# Differential lifetime in modulated free-carrier absorption: limits and scaling

## Statement

Bias light of generation rate $G$ holds a sample with net recombination rate $U(\Delta n)$ at a steady excess carrier density $\Delta n_s$, where $U(\Delta n_s)=G$. The actual lifetime $\tau$ and the differential lifetime $\tau_d$ are defined by

$$\tau=\frac{\Delta n_s}{G},\qquad \frac1{\tau_d}=\left.\frac{dU}{d\Delta n}\right|_{\Delta n_s}.\tag{1}$$

Under the premises of the next section, four results hold.

**I.** A small disturbance decays as $e^{-t/\tau_d}$. A small modulation of the light at angular frequency $\omega$ gives an absorption signal that lags by

$$\varphi=\arctan(\omega\tau_d).\tag{2}$$

**II.** With the local exponent $m=d\ln U/d\ln\Delta n$, the two lifetimes obey $\tau_d=\tau/m$. For a power law $U\propto\Delta n^m$ their ratio is constant.

**III.** The actual lifetime is the mean of the differential lifetime over generation rate:

$$\tau(G)=\frac1G\int_0^G\tau_d(G')\,dG'.\tag{3}$$

**IV.** Let a single recombination level give the lifetime $\tau_L$ at low injection and $\tau_H$ at high injection, with $K=\tau_H/\tau_L$, and let $N$ be the sum of the dark electron and hole densities. The ratio $\tau_d/\tau$ departs furthest from 1 at $G_*=N/\tau_H$, where

$$\tau=\sqrt{\tau_L\tau_H},\qquad \frac{\tau_d}{\tau}=\frac{1+\sqrt K}{2}.\tag{4}$$

## Premises and conventions

The wafer has thickness $W$ and a fixed temperature. Generation is uniform and the surfaces do not recombine, so the densities are uniform. The excess electron and hole densities are equal, and $U$ depends on their instantaneous value. It rises smoothly from $U(0)=0$, with $U'>0$ for $\Delta n>0$; primes on $U$ denote derivatives with respect to $\Delta n$. With a modulation depth $0\le\epsilon\le1$, the carrier balance is

$$\frac{d\Delta n}{dt}=G(1+\epsilon\cos\omega t)-U(\Delta n).\tag{5}$$

The probe beam crosses the wafer once and generates no carriers. Each electron–hole pair adds a constant absorption cross section $\sigma$. By the Beer–Lambert law, the signal formed from the transmitted intensity $I$ is

$$S=-\ln(I/I_{\rm dark})=\sigma W\Delta n.$$

## Proof of I to III

Put $\Delta n=\Delta n_s+y$ in (5) and keep terms of first order in $y$ and $\epsilon$:

$$\frac{dy}{dt}+\frac{y}{\tau_d}=\epsilon G\cos\omega t.$$

For $\epsilon=0$ the solution is proportional to $e^{-t/\tau_d}$. For $\epsilon>0$, with $\Omega=\omega\tau_d$, the periodic solution is the real part of $\epsilon G\tau_d\,e^{i\omega t}/(1+i\Omega)$:

$$y_1=A\cos(\omega t-\varphi),\qquad A=\frac{\epsilon G\tau_d}{\sqrt{1+\Omega^2}},\qquad \tan\varphi=\Omega.\tag{6}$$

The signal is proportional to $\Delta n$ and has the same phase, which proves I.

The definition of $m$ gives $m=\Delta n_sU'/U=\tau/\tau_d$, which is II.

Since $U$ increases, $\Delta n_s$ is a single-valued function of $G$ that vanishes at $G=0$. Differentiating $U(\Delta n_s)=G$ gives $d\Delta n_s/dG=\tau_d$. Integration from 0 to $G$ and division by $G$ prove III. For a power law, $\tau_d\propto G^{1/m-1}$ is integrable at zero for every $m>0$, and (3) returns $\tau=m\tau_d$.

Equation (2) does not contain $\sigma$, and (3) is unchanged when all generation rates are multiplied by one constant. Phases and relative generation rates therefore suffice to determine $\tau$.

## One level and its dimensionless groups

Iron-limited p-type silicon is modelled by a nondegenerate semiconductor in which one level, of density $N_t$, carries all recombination. Its capture coefficients are $c_n$ and $c_p$, and its capture times are $\tau_{n0}=1/(c_nN_t)$ and $\tau_{p0}=1/(c_pN_t)$. It lies $E_t$ above the valence band edge, in a gap $E_g$. With effective densities of states $N_c$ and $N_v$ and a degeneracy factor of 1,

$$n_1=N_ce^{-(E_g-E_t)/k_BT},\qquad p_1=N_ve^{-E_t/k_BT}.$$

The dark densities obey $n_0p_0=n_1p_1$, and $N=n_0+p_0$. With $n=n_0+\Delta n$ and $p=p_0+\Delta n$, the electron occupancy $f$ of the level follows

$$\frac{df}{dt}=c_nn+c_pp_1-rf,\qquad r=c_n(n+n_1)+c_p(p+p_1).$$

The premise of an instantaneous rate requires $r\gg\omega$ and $r\gg1/\tau_d$, so that $f=(c_nn+c_pp_1)/r$. The premise of equal excess densities requires $\eta=N_t|df/d\Delta n|\ll1$. Because $r$ grows with $\Delta n$ and $\eta\propto1/r^2$, $r$ is smallest and $\eta$ largest in the dark.

The net electron capture rate $N_tc_n[n(1-f)-n_1f]$ is then the Shockley–Read–Hall rate

$$U=\frac{\Delta n\,(N+\Delta n)}{\tau_{p0}(n_0+n_1+\Delta n)+\tau_{n0}(p_0+p_1+\Delta n)}=\frac{\Delta n\,(N+\Delta n)}{\tau_LN+\tau_H\Delta n},$$

with

$$\tau_L=\frac{\tau_{n0}(p_0+p_1)+\tau_{p0}(n_0+n_1)}{N},\qquad \tau_H=\tau_{n0}+\tau_{p0}.$$

Equation (5) now contains six quantities, $N$, $\tau_L$, $\tau_H$, $G$, $\epsilon G$ and $\omega$, built from two dimensions, density and time. There are therefore four independent groups. We take $K$, $\gamma=G/G_*$, $\Omega$ and $\epsilon$.

The level density sets the scales: $\tau_L$ and $\tau_H$ vary as $1/N_t$, $G_*$ varies as $N_t$, and $K$ is independent of $N_t$. Curves of $N_t\tau_d$ against $G/N_t$ for different $N_t$ thus coincide. For $n_0,n_1,p_1\to0$, $K$ tends to $1+c_n/c_p$.

In terms of the injection level $x=\Delta n_s/N$, the steady state and its derivative give

$$\gamma=\frac{Kx(1+x)}{1+Kx},\qquad \frac{\tau}{\tau_L}=\frac{1+Kx}{1+x},\qquad \frac{\tau_H}{\tau_d}=\frac{d\gamma}{dx}=1+\frac{K-1}{(1+Kx)^2},\tag{7}$$

$$m=\frac{x}{1+x}+\frac1{1+Kx}=1-\frac{K-1}{1+K+Kx+1/x}.\tag{8}$$

The first of equations (7) is a quadratic in $x$. With $R=\sqrt{(\gamma-1)^2+4\gamma/K}$, its positive root and the derivative of that root are

$$x=\frac{\gamma-1+R}{2},\qquad \frac{\tau_d}{\tau_H}=\frac{dx}{d\gamma}=\frac12\left[1+\frac{\gamma-1+2/K}{R}\right],\tag{9}$$

and $\tau/\tau_H=x/\gamma$.

**Proof of IV.** By (8), $\tau_d>\tau$ for $K>1$ and $\tau_d<\tau$ for $K<1$. The last denominator in (8) is least at $x=K^{-1/2}$, where it equals $(1+\sqrt K)^2$, so that $m=2/(1+\sqrt K)$. At this point (7) gives $\gamma=1$ and $\tau=\sqrt K\,\tau_L$, which establishes (4).

## Limits in injection

For $x\ll\min(1,1/K)$, expansion of (7) gives

$$\frac{\tau}{\tau_L}\simeq1+(K-1)x,\qquad \frac{\tau_d}{\tau_L}\simeq1+2(K-1)x.$$

The differential lifetime leaves the low-injection value with twice the slope of the actual lifetime. For $x\gg\max(1,1/K)$,

$$\frac{\tau}{\tau_H}\simeq1-\frac{K-1}{Kx},\qquad \frac{\tau_d}{\tau_H}\simeq1-\frac{K-1}{K^2x^2},$$

so it approaches the high-injection value faster by one power of $x$. The midpoint $(\tau_L+\tau_H)/2$ is reached by $\tau$ at $x=1$ and by $\tau_d$ at $x=(\sqrt{K+1}-1)/K$.

For $K\gg1$ there are three separate crossovers, at $x=1/K$, $K^{-1/2}$ and 1. Keeping the dominant terms of (7) and (8) between them gives four regimes.

| Range | $\tau$ | $\tau_d$ | $m$ |
|---|---|---|---|
| $x\ll1/K$ | $\tau_L$ | $\tau_L$ | $1$ |
| $1/K\ll x\ll K^{-1/2}$ | $\tau_Hx$ | $\tau_HKx^2$ | $1/(Kx)$ |
| $K^{-1/2}\ll x\ll1$ | $\tau_Hx$ | $\tau_H$ | $x$ |
| $x\gg1$ | $\tau_H$ | $\tau_H$ | $1$ |

In both middle regimes the leading relative correction to $\tau$ is $1/(Kx)-x$. That to $\tau_d$ is $2/(Kx)-Kx^2$ in the second regime and $-1/(Kx^2)$ in the third. In both, $\gamma\simeq1$: the density changes over a wide range while the recombination rate stays near $G_*$.

## Limits in the lifetime ratio

**Near $K=1$.** Equation (8) gives $m\simeq1-(K-1)x/(1+x)^2$. At $K=1$ the rate is linear in $\Delta n$ and the two lifetimes coincide.

**Small $K$.** For $Kx\ll1$, $m\simeq1+x/(1+x)-Kx$. In the window $1\ll x\ll1/K$ recombination is therefore quadratic and $\tau_d\simeq\tau/2$.

**Large $K$.** At fixed $\gamma\ne1$, expansion of $R$ in (9) gives

$$x\simeq\max(\gamma-1,0)+\frac{\gamma}{K|\gamma-1|}-\frac{\gamma^2}{K^2|\gamma-1|^3}.$$

Differentiation with respect to $\gamma$ yields

$$\tau_d\simeq\frac{\tau_L}{(1-\gamma)^2}\left[1-\frac{\gamma(2+\gamma)}{K(1-\gamma)^2}\right]\quad(\gamma<1),$$

$$\tau_d\simeq\tau_H\left[1-\frac1{K(\gamma-1)^2}\right]\quad(\gamma>1).$$

Both corrections reach order one when $|\gamma-1|\sim K^{-1/2}$. To resolve this region, put $\gamma=1+2s/\sqrt K$ in (9) and expand at fixed $s$:

$$\frac{\tau_d}{\tau_H}\simeq\frac12\left[1+\frac{s}{\sqrt{1+s^2}}+\frac{1}{\sqrt K\,(1+s^2)^{3/2}}\right].$$

The differential lifetime thus has a step at $G_*$ whose half-width, defined by $|s|=1$, is $2G_*/\sqrt K$. The mean (3) turns this step into a kink: as $K\to\infty$, $\tau/\tau_H\to\max(1-1/\gamma,0)$.

## Limits in frequency

Expansion of (6) on either side of the crossover $\Omega=1$ gives

$$\varphi\simeq\Omega-\frac{\Omega^3}{3},\qquad A\simeq\epsilon G\tau_d\left(1-\frac{\Omega^2}{2}\right)\qquad(\Omega\ll1),$$

$$\varphi\simeq\frac\pi2-\frac1\Omega,\qquad A\simeq\frac{\epsilon G}{\omega}\left(1-\frac1{2\Omega^2}\right)\qquad(\Omega\gg1).$$

At low frequency both phase and amplitude are proportional to $\tau_d$. At high frequency the lifetime drops out of the leading terms. Differentiating (2) shows that a small phase error $\delta\varphi$ causes the error

$$\frac{\delta\tau_d}{\tau_d}=\left(\Omega+\frac1\Omega\right)\delta\varphi.$$

This is least, $2\,\delta\varphi$, at the crossover frequency $\nu_c=1/(2\pi\tau_d)$.

## Limits in modulation depth

**Small depth.** The term of order $\epsilon^2$ in (5) obeys $dy_2/dt+y_2/\tau_d=-U''y_1^2/2$. Its periodic solution is

$$y_2=-\frac{U''\tau_dA^2}{4}\left[1+\frac{\cos(2\omega t-2\varphi-\arctan2\Omega)}{\sqrt{1+4\Omega^2}}\right].$$

It has no component at $\omega$, so (2) receives no correction of first order in $\epsilon$. Define $\Lambda=d\ln\tau_d/d\ln G=-GU''\tau_d^2$. The amplitude ratio of the second harmonic to the fundamental is then

$$h_2=\frac{\epsilon|\Lambda|}{4\sqrt{(1+\Omega^2)(1+4\Omega^2)}}.\tag{10}$$

A power law has $\Lambda=1/m-1$. For the single level, (9) gives $\Lambda=(\sqrt K-1)/2$ at $\gamma=1$. For large $K$ and low frequency, the crossover $\epsilon|\Lambda|\sim1$ at this bias lies at $\epsilon\sim2/\sqrt K$, where the modulation spans the step.

**Large depth.** Take $\gamma=1$, $2/\sqrt K\ll\epsilon\le1$ and $\omega\tau_H\to0$. The density follows the steady state, and the large-$K$ form of (9) gives $x\simeq\epsilon\max(\cos\omega t,0)$. This rectified wave has Fourier amplitudes $\epsilon/2$ at $\omega$ and $2\epsilon/(3\pi)$ at $2\omega$, so $h_2$ levels off at $4/(3\pi)$.

## Numbers for the model of iron-limited silicon

Take $T$ = 300 K, $p_0$ = 10¹⁶ cm⁻³ and $W$ = 500 µm. The band gap of silicon is 1.12 eV (compiled value, Wing 2021). The following parameters are assumed, and all results below belong to the model they define:

- level density $N_t$ = 10¹² cm⁻³ and position $E_t$ = 0.4 eV;
- capture coefficients $c_n$ = 10⁻⁷ cm³/s and $c_p$ = 10⁻⁹ cm³/s;
- densities of states $N_c$ = 3 × 10¹⁹ cm⁻³ and $N_v$ = 10¹⁹ cm⁻³;
- pair cross section $\sigma$ = 10⁻¹⁷ cm².

They give $\tau_L$ = 10.0 µs, $\tau_H$ = 1010 µs, $K$ = 101 and $G_*$ = 9.90 × 10¹⁸ cm⁻³ s⁻¹. The three injection crossovers lie at excess densities of 9.90 × 10¹³, 9.95 × 10¹⁴ and 1.00 × 10¹⁶ cm⁻³. The step in $\tau_d$ has a relative half-width of 0.20.

The light is modulated at $\omega/2\pi$ = 200 Hz with depth $\epsilon$ = 0.02. In the dark, $\eta$ = 0.010, $1/(r\tau_L)$ = 0.010 and $\omega/r$ = 1.3 × 10⁻⁴. All three are small, and $\tau_d\ge\tau_L$ by (7), so the premises on the occupancy are met at every bias. Equations (9) and (2) give the following values.

| $\gamma$ | $\Delta n_s$ (cm⁻³) | $\tau$ (µs) | $\tau_d$ (µs) | $m$ | $\varphi$ (degrees) | $\nu_c$ (kHz) |
|---|---|---|---|---|---|---|
| 0.01 | 1.00 × 10¹² | 10.1 | 10.2 | 0.990 | 0.735 | 15.6 |
| 0.5 | 9.71 × 10¹³ | 19.6 | 38.1 | 0.514 | 2.74 | 4.17 |
| 1 | 9.95 × 10¹⁴ | 100.5 | 555.3 | 0.181 | 34.9 | 0.287 |
| 2 | 1.02 × 10¹⁶ | 514.8 | 1000.7 | 0.514 | 51.5 | 0.159 |
| 5 | 4.01 × 10¹⁶ | 810.5 | 1009.4 | 0.803 | 51.7 | 0.158 |

At $G_*$ the modulated signal has the amplitude $\sigma WA$ = 4.51 × 10⁻⁵, and (10) gives a second harmonic of 1.1 % of the fundamental. Taking $\tan\varphi/\omega$ for the actual lifetime at this bias overestimates it by the factor 5.52, the maximum given by (4).

At $\gamma$ = 2 the differential lifetime has reached 99.1 % of $\tau_H$, while the actual lifetime has reached 51.0 %. Numerical integration of $\tau_d$ from darkness to this bias, according to (3), gives 514.8 µs and recovers the tabulated $\tau$.

Over what range of bias do the two lifetimes differ? The plot shows $\tau_d$ and $\tau$ from (9) against $\gamma$ on logarithmic axes, with $\tau_L$ = 10.0 µs and $K$ = 101 held fixed. The curves merge at weak and at strong bias and lie furthest apart at $\gamma=1$, by the factor 5.52, because $\tau_d$ steps up to $\tau_H$ around $G_*$ while $\tau$, its mean over generation rate, follows only gradually.

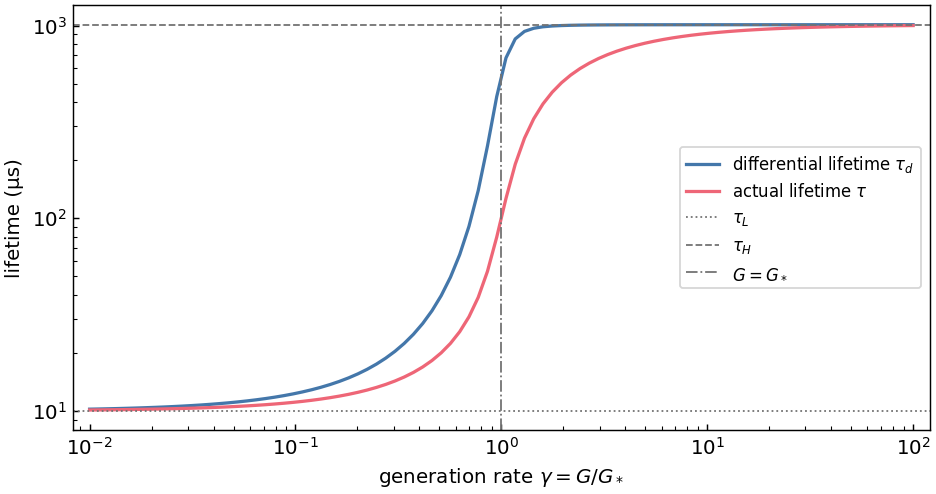

